# Appendix: Static and dynamic limits of the electron–phonon vertex at finite Fermi energy

## Conventions

Electrons couple to one Einstein mode of energy $\omega_0$ through a constant matrix element $g$. Temperature is zero and $\hbar=1$ until lengths are needed in Problem 6, so frequencies are energies. The band has a constant density of states $N_0$ per spin for energies $-E<\xi<E$, measured from the chemical potential. It is therefore half filled, and $E$ is both its half-width and its Fermi energy.

All frequencies $\nu,\nu',\omega$ lie on the imaginary (Matsubara) axis, where at zero temperature they are continuous. The bare electron propagator is $G(\xi,i\nu)=1/(i\nu-\xi)$. The dimensionless coupling and the normalised phonon kernel are

$$\lambda=\frac{2g^2N_0}{\omega_0},\qquad K(\nu)=\frac{\omega_0^2}{\nu^2+\omega_0^2}.$$

With these, the phonon-exchange self-energy at lowest order is

$$\Sigma(i\nu)=\lambda\int_{-\infty}^{\infty}\frac{d\nu'}{2\pi}\,K(\nu-\nu')\int_{-E}^{E}d\xi\,G(\xi,i\nu').$$

An external field of momentum $q$ and frequency $\omega>0$ scatters the electron. One phonon exchanged across this vertex changes the vertex from 1 to $1+P$. Diagrams with closed electron loops are left out. The incoming electron is at the Fermi level, $\nu=0$. The energy after scattering is modelled as $\xi+\delta$, with $\delta=Qu$, $Q=v_Fq$ and $u=\cos\theta$ uniformly distributed between $-1$ and 1. Then

$$P(\omega,Q)=\lambda\int_{-\infty}^{\infty}\frac{d\nu'}{2\pi}K(\nu')\,\frac12\int_{-1}^{1}du\,J,$$

$$J(\nu';\omega,\delta)=\int_{-E}^{E}d\xi\,G(\xi,i\nu')\,G(\xi+\delta,i\nu'+i\omega).$$

The sign follows from that of $\Sigma$: a weak field $\varphi$ added to $\xi$ changes $G$ by $G\varphi G$, and hence $\Sigma$ by $P\varphi$.

The **dynamic limit** sets $Q=0$ first and then lets $\omega\to0$. The **static limit** sets $\omega=0$ first and then lets $Q\to0$.

## Problem 1. The self-energy of a finite band

Find $\Sigma(i\nu)$ in closed form.

### Solution

Do the frequency integral first, at fixed $\xi$. The kernel has poles at $\nu'=\nu\pm i\omega_0$, and $G$ has a pole at $\nu'=-i\xi$. For $\xi>0$ the pole of $G$ lies in the lower half-plane. Closing the contour in the upper half-plane picks up $\nu'=\nu+i\omega_0$ alone. For $\xi<0$ the contour is closed below. The results are

$$\int\frac{d\nu'}{2\pi}\frac{K(\nu-\nu')}{i\nu'-\xi}=\frac{\omega_0}{2}\times
\begin{cases}\dfrac{1}{i\nu-\xi-\omega_0}, & \xi>0,\\ \dfrac{1}{i\nu-\xi+\omega_0}, & \xi<0.\end{cases}$$

Pair the empty state at $\xi$ with the filled state at $-\xi$:

$$\frac{1}{i\nu-(\xi+\omega_0)}+\frac{1}{i\nu+(\xi+\omega_0)}=-\frac{2i\nu}{\nu^2+(\xi+\omega_0)^2}.$$

Integrating over $0<\xi<E$ gives

$$\Sigma(i\nu)=-i\lambda\omega_0\left[\arctan\frac{\nu}{\omega_0}-\arctan\frac{\nu}{E+\omega_0}\right].$$

The self-energy is odd in $\nu$, so $\Sigma(0)=0$.

## Problem 2. The dynamic limit

Set $Q=0$ and find $P$ as $\omega\to0$.

### Solution

At $Q=0$ both propagators carry the same $\xi$. Their inverses differ by $i\omega$, so

$$G(\xi,i\nu')\,G(\xi,i\nu'+i\omega)=\frac{G(\xi,i\nu')-G(\xi,i\nu'+i\omega)}{i\omega}.$$

Insert this in $P$. The first term gives $\Sigma(0)$. In the second, the substitution $\nu''=\nu'+\omega$ turns the kernel into $K(\omega-\nu'')$, and the integral is $\Sigma(i\omega)$. Therefore

$$P(\omega,0)=\frac{\Sigma(0)-\Sigma(i\omega)}{i\omega}
=\lambda\frac{\omega_0}{\omega}\left[\arctan\frac{\omega}{\omega_0}-\arctan\frac{\omega}{E+\omega_0}\right].$$

For $\omega\to0$ each arctangent is replaced by its argument:

$$P_{\rm dyn}=\lambda\omega_0\left[\frac1{\omega_0}-\frac1{E+\omega_0}\right]=+\lambda\,\frac{E}{E+\omega_0}.$$

## Problem 3. The static limit

Set $\omega=0$ and find $P$ as $Q\to0$. Confirm the result by shifting the whole band.

### Solution

With $\omega=0$ both propagators have the same frequency $\nu'$. For $\nu'\neq0$ the product tends to $G^2=\partial G/\partial\xi$ as $\delta\to0$, and the band integral is a difference of edge values:

$$J\to\frac{1}{i\nu'-E}-\frac{1}{i\nu'+E}=-\frac{2E}{\nu'^2+E^2}.$$

The remaining frequency integral uses, for positive $a$ and $b$,

$$\int_{-\infty}^{\infty}\frac{d\nu}{(\nu^2+a^2)(\nu^2+b^2)}=\frac{\pi}{ab(a+b)}.$$

With $a=\omega_0$ and $b=E$,

$$P_{\rm stat}=-\lambda\,\frac{2E\omega_0^2}{2\pi}\,\frac{\pi}{\omega_0E(E+\omega_0)}=-\lambda\,\frac{\omega_0}{E+\omega_0}.$$

**Confirmation.** A static uniform field $\varphi$ at fixed chemical potential moves the band to $-E+\varphi<\xi<E+\varphi$. Empty states then extend to $E+\varphi$ above the chemical potential, and filled states to $E-\varphi$ below it. The integrals of Problem 1 at $\nu=0$ become

$$\Sigma(0;\varphi)=\frac{\lambda\omega_0}{2}\ln\frac{E-\varphi+\omega_0}{E+\varphi+\omega_0}.$$

The derivative at $\varphi=0$ is $-\lambda\omega_0/(E+\omega_0)$, as before. The static correction thus comes from the band edges, and it vanishes for $E\to\infty$ at fixed $\omega_0$ and $\lambda$.

The two limits differ by

$$P_{\rm dyn}-P_{\rm stat}=\lambda\,\frac{E+\omega_0}{E+\omega_0}=\lambda,$$

whatever the ratio $\omega_0/E$.

## Problem 4. The function that joins the limits

Let $\omega$ and $Q$ go to zero together at a fixed ratio $r=Q/\omega$. Find $P$ as a function of $r$.

### Solution

**Step 1: reduce the band integral.** The inverse propagators now differ by $i\omega-\delta$. Partial fractions give

$$J=\frac{L(i\nu')-L(i\nu'+i\omega-\delta)}{i\omega-\delta},\qquad L(z)=\int_{-E}^{E}\frac{d\xi}{z-\xi}.$$

**Step 2: separate the jump.** For $|{\rm Re}\,z|<E$ and ${\rm Im}\,z\neq0$,

$$L(z)=-i\pi\,{\rm sgn}({\rm Im}\,z)+\ln\frac{E+z}{E-z},$$

with the principal logarithm. The logarithm is analytic in this strip. The sign function jumps across the real axis, where the band states lie.

**Step 3: the regular part.** The difference quotient of the logarithm tends to minus its derivative at $z=i\nu'$, which is $-2E/(\nu'^2+E^2)$. This is the static integrand of Problem 3, and it contributes $-\lambda\omega_0/(E+\omega_0)$ for every $r$.

**Step 4: the jump part.** The two sign functions cancel unless $\nu'$ and $\nu'+\omega$ have opposite signs. That happens in the window $-\omega<\nu'<0$, where the jump adds

$$\frac{2\pi i}{i\omega-\delta}=\frac{2\pi(\omega-i\delta)}{\omega^2+\delta^2}.$$

The imaginary part is odd in $u$ and averages to zero. The real part averages to

$$2\pi\int_0^1\frac{\omega\,du}{\omega^2+Q^2u^2}=\frac{2\pi}{Q}\arctan\frac{Q}{\omega}.$$

The window has width $\omega$, and $K\to1$ inside it as $\omega\to0$. Its contribution to $P$ is therefore $\lambda(\omega/Q)\arctan(Q/\omega)$.

**Result.**

$$P(r)=\lambda\left[\frac{\arctan r}{r}-\frac{\omega_0}{E+\omega_0}\right],\qquad r=\frac{v_Fq}{\omega}.$$

For $r\to0$ the first term tends to 1, and $P\to\lambda E/(E+\omega_0)$. For $r\to\infty$ it tends to 0, and $P\to-\lambda\omega_0/(E+\omega_0)$. Both limits of Problems 2 and 3 are recovered. The window shrinks with $\omega$, but at fixed $r$ its integrand grows as $1/\omega$. This is why the value at $\omega=Q=0$ depends on the direction of approach.

## Problem 5. Midpoint, sign change and a numerical check

Locate the value of $r$ at which $P$ is halfway between its limits and the value at which it changes sign. Check $P(r)$ against the original integral at small, finite $\omega$ and $Q$.

### Solution

The function $\arctan r/r$ falls steadily with $r$. Its derivative is $[r/(1+r^2)-\arctan r]/r^2$, which is negative because

$$\arctan r=\int_0^r\frac{dt}{1+t^2}>\frac{r}{1+r^2}.$$

Each level between 0 and 1 is thus crossed once.

**Midpoint.** The mean of the two limits corresponds to $\arctan r/r=1/2$. The root is $r_{1/2}=$ 2.331, independent of $\omega_0$, $E$ and $\lambda$. The crossover therefore lies at $v_Fq$ of order $\omega$.

**Sign change.** $P$ vanishes at $r_0$, defined by

$$\frac{\arctan r_0}{r_0}=s,\qquad s=\frac{\omega_0}{E+\omega_0}.$$

Since $\arctan r_0<\pi/2$, the root obeys $r_0<\pi/(2s)$. For $s\to0$ the root grows without bound and $r_0s\to\pi/2$. In the adiabatic regime, the midpoint and the sign change are thus widely separated.

**Numerical check.** Take a model with assumed ratios $\omega_0/E=$ 0.3, $\omega/E=$ 0.001 and $Q/\omega=$ 2. The original double integral over $\nu'$ and $u$, with $J$ from Step 1 of Problem 4, gives $P/\lambda=$ 0.3228. The closed form gives 0.3228.

## Problem 6. Lead as an adiabatic check

Apply the result to a one-mode, constant-density model of Pb. Compare it with a narrow-band conducting layer in a contact stack.

### Solution

**Parameters.** The compiled Debye temperature of fcc Pb is $\Theta_D=$ 105 K (listed by Wikipedia, temperature not stated). The model places its Einstein mode at the Debye energy, $\omega_0=k_B\Theta_D=$ 9.05 meV. The half-width $E=$ 9 eV and the coupling $\lambda=$ 1.5 are assumed. This gives $\omega_0/E=$ 0.00101.

The comparison layer is a half-filled model conductor with assumed values $\omega_0=$ 50 meV and $E=$ 100 meV.

| Quantity | Pb model | Narrow-band layer |
|---|---|---|
| $P_{\rm dyn}/\lambda$ | 0.999 | 0.667 |
| $P_{\rm stat}/\lambda$ | −0.00100 | −0.333 |
| $r_{1/2}$ | 2.33 | 2.33 |
| $r_0$ | 1560 | 3.97 |

**Static side.** In the Pb model $P_{\rm stat}=$ −0.00151. A static, long-wavelength field thus sees a vertex changed by less than one percent, although $\lambda$ exceeds 1. At fixed $\lambda$ and $E$, the magnitude $\lambda\omega_0/(E+\omega_0)$ increases with $\omega_0$. Placing the mode below the Debye energy would therefore make the static correction smaller still.

**Dynamic side.** In the same model $P_{\rm dyn}=$ 1.50. This first correction is larger than the bare vertex, 1. A small $\omega_0/E$ therefore does not make the vertex correction small when $v_Fq\ll\omega$. The adiabatic argument for dropping it requires $v_Fq\gg\omega$ as well.

**Length scales.** Restore $\hbar$, so that $r=\hbar v_Fq/\omega$ with $\omega$ still an energy. Assume a Fermi velocity of 10⁶ m/s and a field with $\omega=$ 0.01 meV. The midpoint then lies at $q=$ 354 cm⁻¹ and the sign change at $q=$ 2.38 × 10⁵ cm⁻¹. At the sign change $\hbar v_Fq=$ 15.6 meV, so that $\hbar v_Fq/E=$ 0.00174, while $\omega/\omega_0=$ 0.00111. Both wavevectors thus respect the small-$\omega$, small-$Q$ premises of Problem 4.

**Comparison.** In the narrow-band layer the static correction is a third of $\lambda$ in magnitude and negative, so it reduces the vertex. The difference between the dynamic and static limits is $\lambda$ in both models. What $\omega_0/E$ controls is how this difference is shared: in the Pb model nearly all of it sits on the dynamic side.

Compared with the Pb model, the narrow-band layer has the same fall of $P/\lambda$ with $r$, only shifted downwards; the curves show the small-$\omega$, small-$Q$ result of Problem 4 at fixed $\omega_0/E=$ 0.00101 for Pb and 0.5 for the layer. The layer's curve crosses zero soon after the common midpoint, whereas the Pb curve flattens so close to zero that its sign change at $r_0=$ 1560 cannot be made out on this scale.

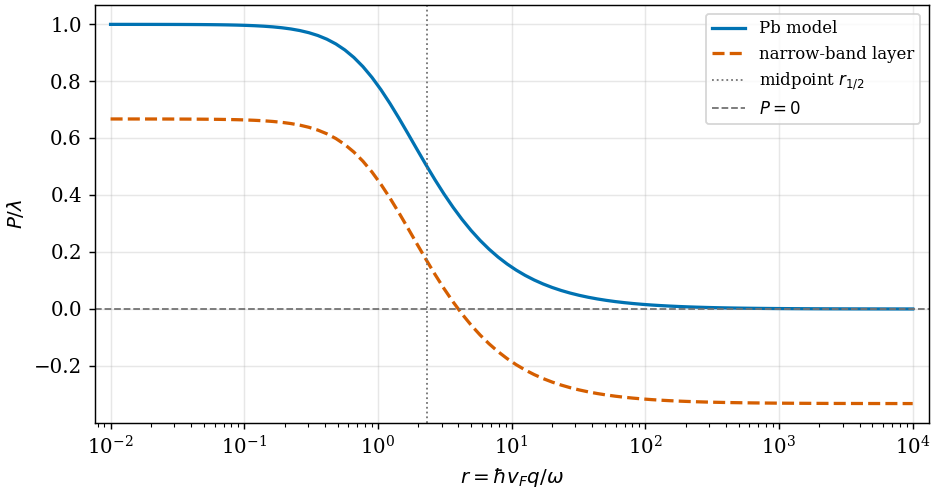

